\section*{Bulk viscosity from the subtracted pressure: the assumption of conserved energy}

The Green--Kubo formula for the bulk viscosity of a classical fluid in the canonical ensemble is
\begin{equation}\label{gk}
\eta_B=\frac{V}{k_BT}\int_0^\infty\langle\delta P'(0)\,\delta P'(t)\rangle\,dt,\qquad
\delta P'=P-\langle P\rangle-\left(\frac{\partial P}{\partial E}\right)_V\delta E .
\end{equation}
It rests on the assumption that, at fixed volume, the energy $E$ is constant along each trajectory. We locate this assumption in the derivation, replace it by a weak coupling to a heat bath, and find the first correction for a model of N$_2$ gas with rotational relaxation at $300$~K.

\subsection*{Response to a change of volume}

The fluid is homogeneous and holds a fixed number $N$ of molecules. Centre-of-mass positions are measured in units of $V^{1/3}$ and their momenta in units of $V^{-1/3}$. These scaled variables are canonical, and $V$ becomes a parameter of the Hamiltonian $H$. The instantaneous pressure is $P=-\partial H/\partial V$ at fixed scaled variables, and $E=H$.

Brackets denote the canonical average at $T$ and $V$, with $\delta A=A-\langle A\rangle$ and $P_0=\langle P\rangle$. Thermodynamic derivatives refer to the averages. $C_V$ is the heat capacity of the whole system; $K_T$ and $K_S$ are the isothermal and adiabatic bulk moduli. Laplace transforms are $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$, and imaginary $s$ is approached from $\mathrm{Re}\,s>0$.

Premise: the dynamics is Markovian in phase space and, at fixed $V$, leaves the canonical distribution stationary. This admits Hamiltonian motion as well as Langevin coupling to a bath at temperature $T$.

Prepare equilibrium at volume $V+v$ and compress suddenly to $V$ at $t=0$, with the scaled variables unchanged. To first order $H(V+v)=H(V)-Pv$, so the initial distribution is the canonical one at $V$ times $1+v\,\delta P/k_BT$. The mean pressure at time $t$ then exceeds $P_0$ by $(v/V)\Psi(t)$, where
\begin{equation}\label{psi}
\Psi(t)=\frac{V}{k_BT}\langle\delta P(0)\,\delta P(t)\rangle .
\end{equation}
Before the step the pressure was $P_0-K_Tv/V$. The response to a unit compression step is therefore $K_T+\Psi(t)$. Let $\theta(t)$ be a small relative increase of volume that vanishes in the remote past. Superposing steps gives the change of mean pressure,
\begin{equation}\label{resp}
\Pi(t)=-K_T\,\theta(t)-\int_0^\infty\Psi(t')\,\dot\theta(t-t')\,dt' .
\end{equation}
For $\theta=\mathrm{Re}\,(\theta_0e^{-i\omega t})$ the amplitude of $\Pi$ is $-K(\omega)\theta_0$, and the mean work done on the fluid per unit time and volume, the time average of $-\Pi\dot\theta$, is $\frac12\eta(\omega)\omega^2|\theta_0|^2$, with
\begin{equation}\label{loss}
K(\omega)=K_T-i\omega\tilde\Psi(-i\omega),\qquad
\eta(\omega)=\mathrm{Re}\,\tilde\Psi(-i\omega).
\end{equation}
We call $\eta(\omega)$ the loss coefficient. Equations \eqref{psi}--\eqref{loss} contain the unsubtracted pressure and have not used energy conservation.

\subsection*{Where the assumption enters}

The canonical fluctuation formulas are $\langle\delta E^2\rangle=k_BT^2C_V$ and $\langle\delta P\,\delta E\rangle=k_BT^2(\partial P/\partial T)_V$. Their ratio is
\begin{equation}
a=\frac{\langle\delta P\,\delta E\rangle}{\langle\delta E^2\rangle}
=\frac{1}{C_V}\left(\frac{\partial P}{\partial T}\right)_V
=\left(\frac{\partial P}{\partial E}\right)_V .
\end{equation}
Hence $\delta P=\delta P'+a\,\delta E$ with $\langle\delta P'\,\delta E\rangle=0$ at equal times. Write $\Psi'$ for \eqref{psi} with $\delta P'$ in place of $\delta P$; the prime marks the subtraction, not a derivative. Then
\begin{equation}\label{split}
\begin{aligned}
\Psi(t)=\Psi'(t)&+\frac{Va}{k_BT}\bigl[\langle\delta P'(0)\,\delta E(t)\rangle+\langle\delta E(0)\,\delta P'(t)\rangle\bigr]\\
&+\frac{Va^2}{k_BT}\langle\delta E(0)\,\delta E(t)\rangle .
\end{aligned}
\end{equation}
Now assume $\delta E(t)=\delta E(0)$. This is used twice. First, both cross terms become equal-time averages and vanish. Second, the last term becomes a constant,
\begin{equation}\label{plateau}
\Delta=\frac{TV}{C_V}\left(\frac{\partial P}{\partial T}\right)_V^2=K_S-K_T ,
\end{equation}
where the second equality is the thermodynamic relation between the two moduli. So $\Psi=\Delta+\Psi'$.

In \eqref{resp} the constant contributes $-\Delta\,\theta$ and turns $K_T$ into $K_S$. If $\Psi'$ is integrable and $\dot\theta$ is constant over its decay time,
\begin{equation}
\Pi=-K_S\,\theta-\eta_B\,\dot\theta ,
\end{equation}
with $\eta_B$ given by \eqref{gk}. The plateau adds the imaginary quantity $i\Delta/\omega$ to $\tilde\Psi(-i\omega)$: it stores work and dissipates none. For the running integrals $I(t)=\int_0^t\Psi\,dt'$ and $I'(t)=\int_0^t\Psi'\,dt'$,
\begin{equation}\label{lin}
I(t)=I'(t)+\Delta\,t ,
\end{equation}
so the unsubtracted integral diverges linearly.

\subsection*{A rotating gas with a heat leak}

The model has four premises.
\begin{enumerate}
\item The gas consists of $N\gg1$ classical rigid linear rotors of mass $m$. Vibration, interaction energy and the collisional part of the pressure are left out. Then $E=E_t+E_r$ and $P=\frac23E_t/V$. The translational and rotational heat capacities are $C_t=\frac32Nk_B$ and $C_r=Nk_B$, with shares $c_t=C_t/C_V=\frac35$ and $c_r=C_r/C_V=\frac25$.
\item Collisions transfer energy to rotation at the rate $C_r(T_t-T_r)/\tau_R$, where $T_t=E_t/C_t$, $T_r=E_r/C_r$, and $\tau_R$ is the rotational relaxation time.
\item Each centre-of-mass momentum $\mathbf p$, taken relative to the imposed uniform expansion, feels a friction $-\gamma\mathbf p/2$ and a white noise of strength $\gamma mk_BT$ per component. The mean of $p^2/2m$ then relaxes to $\frac32k_BT$ at the rate $\gamma$. Energy conservation is the case $\gamma=0$.
\item The mean energies at time $t$, conditional on the initial state, obey the linear rate equations that follow from the second and third premises, with constant $\tau_R$.
\end{enumerate}

Let $x=\delta E_t$ and $y=\delta E_r$. They are independent, with variances $k_BT^2C_t$ and $k_BT^2C_r$. Introduce
\begin{equation}
e=x+y,\qquad u=c_rx-c_ty,\qquad x=u+c_te .
\end{equation}
Here $e=\delta E$, and $u=c_tc_rC_V(T_t-T_r)$ measures the imbalance of the two temperatures. Their moments are
\begin{equation}
\langle e^2\rangle=k_BT^2C_V,\qquad \langle u^2\rangle=c_tc_rk_BT^2C_V,\qquad \langle ue\rangle=0 .
\end{equation}
Since $a=\frac23c_t/V$, the two fluxes are $\delta P=\frac23x/V$ and $\delta P'=\frac23u/V$. With $K_T=P_0=Nk_BT/V$, the initial values and the plateau are
\begin{equation}\label{static}
\Psi_0\equiv\Psi(0)=\tfrac23P_0,\qquad
M\equiv\Psi'(0)=c_r\Psi_0=\tfrac4{15}P_0,\qquad
\Delta=c_t\Psi_0=\tfrac25P_0 .
\end{equation}

Put $\tau=c_t\tau_R$. The rate equations are $\dot y=u/\tau$ and $\dot x=-u/\tau-\gamma x$, or
\begin{equation}\label{rate}
\dot u=-\frac u\tau-c_r\gamma x,\qquad \dot e=-\gamma x .
\end{equation}
For $\gamma=0$ they give $\Psi'=Me^{-t/\tau}$, and \eqref{gk} yields
\begin{equation}\label{etaB}
\eta_B=M\tau=\tfrac4{25}P_0\tau_R .
\end{equation}
From here on $\eta_B$ denotes this value for the isolated gas. The small parameter that measures the broken assumption is $\epsilon=\gamma\tau$.

\subsection*{Correlation functions with the leak}

Transform \eqref{rate} with initial values $u_0$ and $e_0$, and use $x=u+c_te$:
\begin{equation}\label{sol}
\tilde x=\frac{s\tau u_0+c_t(1+s\tau)e_0}{D(s)},\qquad
\tilde u=\frac{\tau\,[(s+c_t\gamma)u_0-c_tc_r\gamma e_0]}{D(s)},
\end{equation}
\begin{equation}
D(s)=\tau s^2+(1+\epsilon)s+c_t\gamma .
\end{equation}
The term in $e_0$ in $\tilde u$ shows that the cross terms of \eqref{split} no longer vanish. An energy fluctuation drains through translation and so drives the two temperatures apart.

To follow the ensemble dependence, define a third function $\Psi_\mu$: the pressure correlation \eqref{psi} for a microcanonical initial state, $e_0=0$, evolved with the same dynamics. For $N\gg1$ the uncorrelated variables $u$ and $e$ are Gaussian and hence independent, so fixing $e_0$ leaves $\langle u^2\rangle$ unchanged. Multiply \eqref{sol} by the initial flux and average:
\begin{equation}\label{three}
\tilde\Psi=\Psi_0\frac{s\tau+c_t}{D},\qquad
\tilde\Psi'=\eta_B\frac{s+c_t\gamma}{D},\qquad
\tilde\Psi_\mu=\eta_B\frac{s}{D}.
\end{equation}
At $\gamma=0$ the last two coincide: the subtracted canonical correlation equals the microcanonical one. For $\gamma>0$, set $s=0$ to obtain the complete integrals, with $I_\mu$ the running integral of $\Psi_\mu$:
\begin{equation}\label{inf}
I(\infty)=\frac{\Psi_0}{\gamma}=\frac{\eta_B}{c_r\epsilon},\qquad
I'(\infty)=\eta_B,\qquad I_\mu(\infty)=0 .
\end{equation}
The linear divergence is cut off, the subtracted integral keeps its value, and the equality of the two ensembles is lost.

By \eqref{loss}, the loss coefficient at zero frequency is $I(\infty)$, which does not contain $\tau_R$. An energy balance gives the same result. Slow compression at a constant rate feeds translation with the power $-P_0V\dot\theta$. In the steady state $\dot y=0$, so $u=0$ and the bath removes this power: $\gamma x=-P_0V\dot\theta$. The excess pressure is $\frac23x/V=-(\Psi_0/\gamma)\dot\theta$.

\subsection*{First correction to the running integrals}

The zeros of $D$ are $s=-r_f$ and $s=-r_s$, a fast and a slow rate:
\begin{equation}\label{roots}
r_{f,s}\,\tau=\tfrac12\Bigl[1+\epsilon\pm\sqrt{(1+\epsilon)^2-4c_t\epsilon}\Bigr].
\end{equation}
For $\epsilon\ll1$,
\begin{equation}
r_f=\frac{1+c_r\epsilon+O(\epsilon^2)}{\tau},\qquad
r_s=\Gamma\,[1-c_r\epsilon+O(\epsilon^2)],\qquad \Gamma\equiv c_t\gamma .
\end{equation}
$\Gamma$ is the rate at which the total energy relaxes when the two temperatures are equal. A transform $(\alpha s+\beta)/D(s)$ belongs to the function
\begin{equation}\label{inv}
\frac{(\beta-\alpha r_s)\,e^{-r_st}+(\alpha r_f-\beta)\,e^{-r_ft}}{\tau(r_f-r_s)} .
\end{equation}
Apply this to \eqref{three} and keep the first correction to each amplitude:
\begin{equation}\label{modes}
\begin{aligned}
\Psi(t)&\simeq\Delta\,(1-2c_r\epsilon)\,e^{-r_st}+M(1+2c_t\epsilon)\,e^{-r_ft},\\
\Psi'(t)&\simeq Mc_tc_r\epsilon^2\,e^{-r_st}+M(1-c_tc_r\epsilon^2)\,e^{-r_ft}.
\end{aligned}
\end{equation}
The plateau has become a slow exponential. The subtraction removes it up to an amplitude of order $\epsilon^2$. That remainder lasts for a time of order $\tau/\epsilon$ and so contributes to the integral at first order.

Take $t\gg\tau$ and drop $e^{-r_ft}$. Expanding in $\epsilon$ at fixed $r_st$, with two orders kept in each line,
\begin{equation}\label{run}
\begin{aligned}
I(t)&\simeq\frac{\Psi_0}{\gamma}\bigl(1-e^{-r_st}\bigr)+\eta_B\,e^{-r_st},\\
I'(t)&\simeq\eta_B\bigl[1-c_r\epsilon\,e^{-r_st}\bigr],\\
I_\mu(t)&\simeq\eta_B\bigl[1+(c_t-c_r)\epsilon\bigr]e^{-r_st}.
\end{aligned}
\end{equation}
The first line returns to $\eta_B+\Delta\,t$, in agreement with \eqref{lin}, as $\gamma\to0$ at fixed $t$. In the window $\tau\ll t\ll1/\Gamma$ the other two become
\begin{equation}\label{window}
\frac{I'(t)}{\eta_B}\simeq1-\frac25\,\epsilon,\qquad
\frac{I_\mu(t)}{\eta_B}\simeq1+\frac15\,\epsilon-\Gamma t .
\end{equation}
The subtracted integral levels off below $\eta_B$ by the fraction $\frac25\epsilon$, because the bath speeds up the fast mode. The slow tail restores this deficit at times beyond $1/\Gamma$. With this bath, which acts on translation alone, the microcanonical integral has an error that grows with $t$.

\subsection*{First correction to the loss}

Put $z=\omega\tau$. Inserting \eqref{three} in \eqref{loss} gives, to all orders in $\epsilon$,
\begin{equation}\label{full}
\frac{\eta(\omega)}{\eta_B}=\frac{c_t^2\epsilon+(c_r+\epsilon)z^2}{c_rQ},\qquad
\mathrm{Re}\,K=K_T+\Psi_0\frac{z^2(c_t+z^2)}{Q},
\end{equation}
where $Q=(c_t\epsilon-z^2)^2+(1+\epsilon)^2z^2$. To find the range of an expansion in $\gamma$, rewrite the first member of \eqref{three} as
\begin{equation}
\tilde\Psi=\frac{\tilde\Psi_{\rm iso}}{1+\gamma\tilde\Psi_{\rm iso}/\Psi_0},\qquad
\tilde\Psi_{\rm iso}=\frac{\Delta}{s}+\frac{\eta_B}{1+s\tau}.
\end{equation}
At $s=-i\omega$ one has $|\tilde\Psi_{\rm iso}|/\Psi_0=\omega^{-1}[(c_t^2+z^2)/(1+z^2)]^{1/2}<1/\omega$. The geometric series therefore converges for $\gamma<\omega$. Its first-order term is $-\gamma\tilde\Psi_{\rm iso}^2/\Psi_0$, and the real part gives
\begin{equation}\label{first}
\frac{\eta(\omega)}{\eta_B}=\frac1{1+z^2}
+\epsilon\left[\frac{c_t^2}{c_rz^2}+\frac{2c_t}{1+z^2}-\frac{c_r(1-z^2)}{(1+z^2)^2}\right]+O(\epsilon^2).
\end{equation}
For $\gamma\ll\omega\ll1/\tau$ this reduces to
\begin{equation}\label{main}
\frac{\eta(\omega)}{\eta_B}\simeq1-z^2+\frac{9}{10}\,\frac{\epsilon}{z^2}+\frac45\,\epsilon .
\end{equation}
The term $-z^2$ is present in the isolated gas. Let $\delta\eta$ be the change of $\eta(\omega)$ caused by the leak. Of its two terms the first dominates for $z\ll1$, and it reads
\begin{equation}\label{lead}
\delta\eta\simeq(K_S-K_T)\,\frac{\Gamma}{\omega^2}.
\end{equation}
This is the first correction to \eqref{gk} as a formula for the loss. It is the limit $\omega\gg\Gamma$ of $\Delta\,\Gamma/(\omega^2+\Gamma^2)$, the cosine transform of the decaying plateau. The part of the pressure that was subtracted as elastic now dissipates.

The correction \eqref{lead} equals $\eta_B$ at
\begin{equation}\label{cross}
\omega_\times=\sqrt{\frac{\Delta\,\Gamma}{\eta_B}}=\sqrt{\frac{9\gamma}{10\tau}} .
\end{equation}
For $\epsilon\ll1$ this lies between $\gamma$ and $1/\tau$, inside the range of \eqref{main}. At $\omega_\times$, \eqref{full} gives $\eta=2\eta_B\,[1+O(\epsilon)]$, while $\mathrm{Re}\,K=K_S-\frac35\epsilon\Delta+O(\epsilon^2)$. A cycle can thus be adiabatic in its stiffness, up to order $\epsilon$, while half of its loss comes from the leak. To identify the loss with $\eta_B$ one needs $\omega\gg\omega_\times$, a stronger condition than $\omega\gg\gamma$.

For a tolerance $q\ll1$, the terms $z^2$ and $9\epsilon/10z^2$ in \eqref{main} are each below $q$ when
\begin{equation}\label{band}
\frac{\omega_\times}{\sqrt q}<\omega<\frac{\sqrt q}{\tau}.
\end{equation}
This band exists if $\epsilon<\frac{10}{9}q^2$. The admissible leak rate is quadratic in the tolerance.

\subsection*{Dependence on the form of the coupling}

Replace the coupling of the third premise by a bath that relaxes both $x$ and $y$ at the same rate $\Gamma$. Then $\dot e=-\Gamma e$ and $\dot u=-(1/\tau+\Gamma)u$. Each correlation function of the isolated gas is multiplied by $e^{-\Gamma t}$, so $\tilde\Psi(s)=\tilde\Psi_{\rm iso}(s+\Gamma)$. The subtracted integral, and the change of the loss to first order in $\Gamma$, are
\begin{equation}
I'(\infty)=\frac{\eta_B}{1+\Gamma\tau},\qquad
\delta\eta=\frac{\Delta\,\Gamma}{\omega^2}-\eta_B\Gamma\tau\,\frac{1-z^2}{(1+z^2)^2}.
\end{equation}
At equal $\Gamma$ the two couplings share the leading correction \eqref{lead}. The terms of relative order $\epsilon$ differ, and the result $I'(\infty)=\eta_B$ in \eqref{inf} does not carry over. The numbers below use the coupling of the third premise.

\subsection*{Size for N$_2$ at $300$~K}

Take $T=300$~K, $P_0=100$~kPa and $m=28$~amu. Set $\tau_R=Z/\nu$, where $Z$ is the rotational collision number and $\nu$ is the collision frequency of a molecule in a hard-sphere gas of diameter $d$:
\begin{equation}
\nu=4nd^2\sqrt{\frac{\pi k_BT}{m}},\qquad n=\frac{P_0}{k_BT}.
\end{equation}
We assume $d=0.4$~nm and $Z=5$. The results rest on these assumed parameters and are those of the model.

The time scales are $1/\nu=0.122$~ns, $\tau_R=0.612$~ns and $\tau=0.367$~ns. Equations \eqref{static} and \eqref{etaB} give $\Delta=40$~kPa, $M=26.7$~kPa and $\eta_B=9.79 \times 10^{-6}$~Pa\,s. In the isolated gas the plateau term of \eqref{lin} reaches $\eta_B$ at $t=\frac23\tau=0.245$~ns.

The table uses three assumed leak rates $\gamma$. The running integrals are read at $t_*=20\,\tau=7.34$~ns, by integrating \eqref{inv} with the unexpanded rates \eqref{roots}. The loss is evaluated at $\omega/2\pi=10$~MHz, where $z=0.0231$.

\begin{center}
\begin{tabular}{lccc}
\hline
$\gamma$ (s$^{-1}$) & $1.0 \times 10^{4}$ & $1.0 \times 10^{6}$ & $1.0 \times 10^{8}$\\
\hline
$\epsilon$ & $3.67 \times 10^{-6}$ & $3.67 \times 10^{-4}$ & $0.0367$\\
$I'(t_*)/\eta_B-1$ & $-1.47 \times 10^{-6}$ & $-1.46 \times 10^{-4}$ & $-0.00979$\\
$I_\mu(t_*)/\eta_B-1$ & $-4.33 \times 10^{-5}$ & $-0.00432$ & $-0.348$\\
$I(t_*)/\eta_B$ & $31.0$ & $30.9$ & $24.6$\\
$I(\infty)/\eta_B$ & $6.81 \times 10^{5}$ & $6810$ & $68.1$\\
$\omega_\times/2\pi$ (MHz) & $0.788$ & $7.88$ & $78.8$\\
$\delta\eta/\eta_B$ from \eqref{first} & $0.00621$ & $0.621$ & $62.1$\\
$\delta\eta/\eta_B$ from \eqref{full} & $0.00621$ & $0.621$ & $31.5$\\
\hline
\end{tabular}
\end{center}

In the first two columns $\gamma<\omega$, and the first-order correction agrees with the full one to better than one per cent. In the third $\gamma>\omega$, and the first-order term overestimates the correction. In each column the subtracted integral is closer to $\eta_B$ than the microcanonical one.

For a tolerance $q=0.01$, the band \eqref{band} exists for $\gamma<3.03 \times 10^{5}$~s$^{-1}$. The first leak rate meets this condition, with a band from $7.88$ to $43.4$~MHz. The other two do not.

The closing of the band \eqref{band} with growing $\gamma$ can be seen in the full loss \eqref{full}, plotted against frequency for the isolated gas and the three leak rates at fixed $\tau=0.367$~ns. Toward low frequency the leak lifts each curve above that of the isolated gas, through $\eta\simeq2\eta_B$ at $\omega_\times$, while at high frequency all curves fall off around $\omega\tau=1$. The flat stretch at $\eta_B$ between these two limits is wide for $\gamma=1.0 \times 10^{4}$~s$^{-1}$, shrinks for the middle rate and is absent for $\gamma=1.0 \times 10^{8}$~s$^{-1}$.

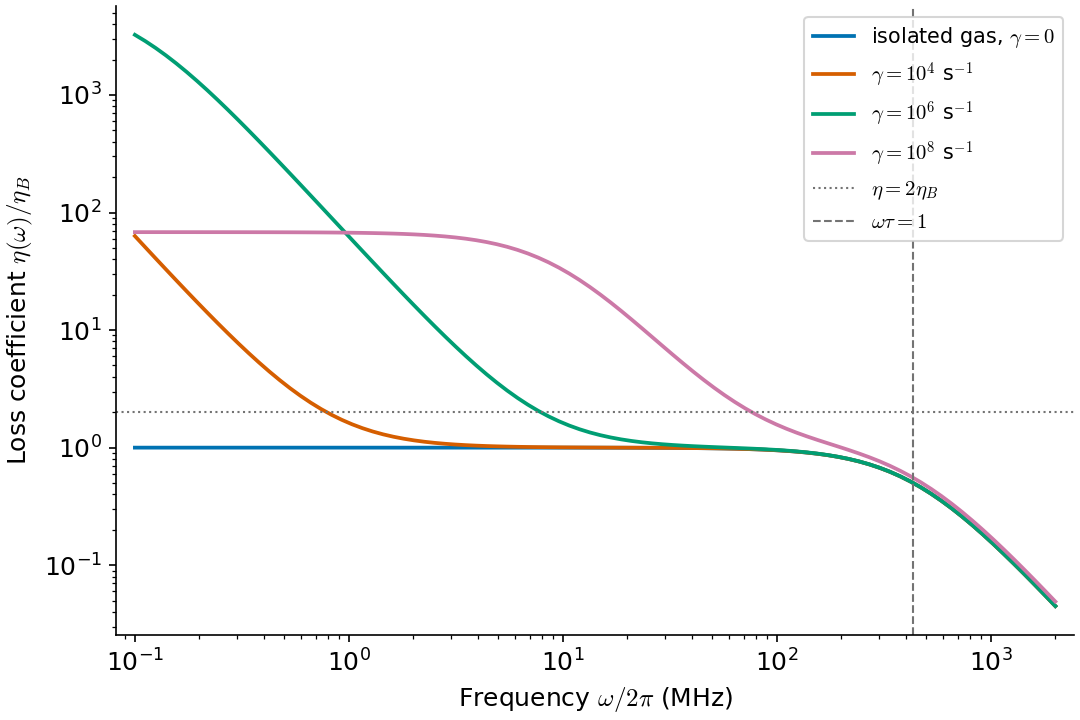

By \eqref{window} and \eqref{main}, the leading correction to the loss exceeds the shift of the subtracted integral in magnitude by the factor $9/(4z^2)$, which is independent of $\gamma$ and equals $4230$ at $10$~MHz. For the middle leak rate, the subtracted integral read at $t_*$ is $0.0146$\,\% below $\eta_B$, while the loss of the same gas at $10$~MHz is raised by $62.1$\,\% of $\eta_B$.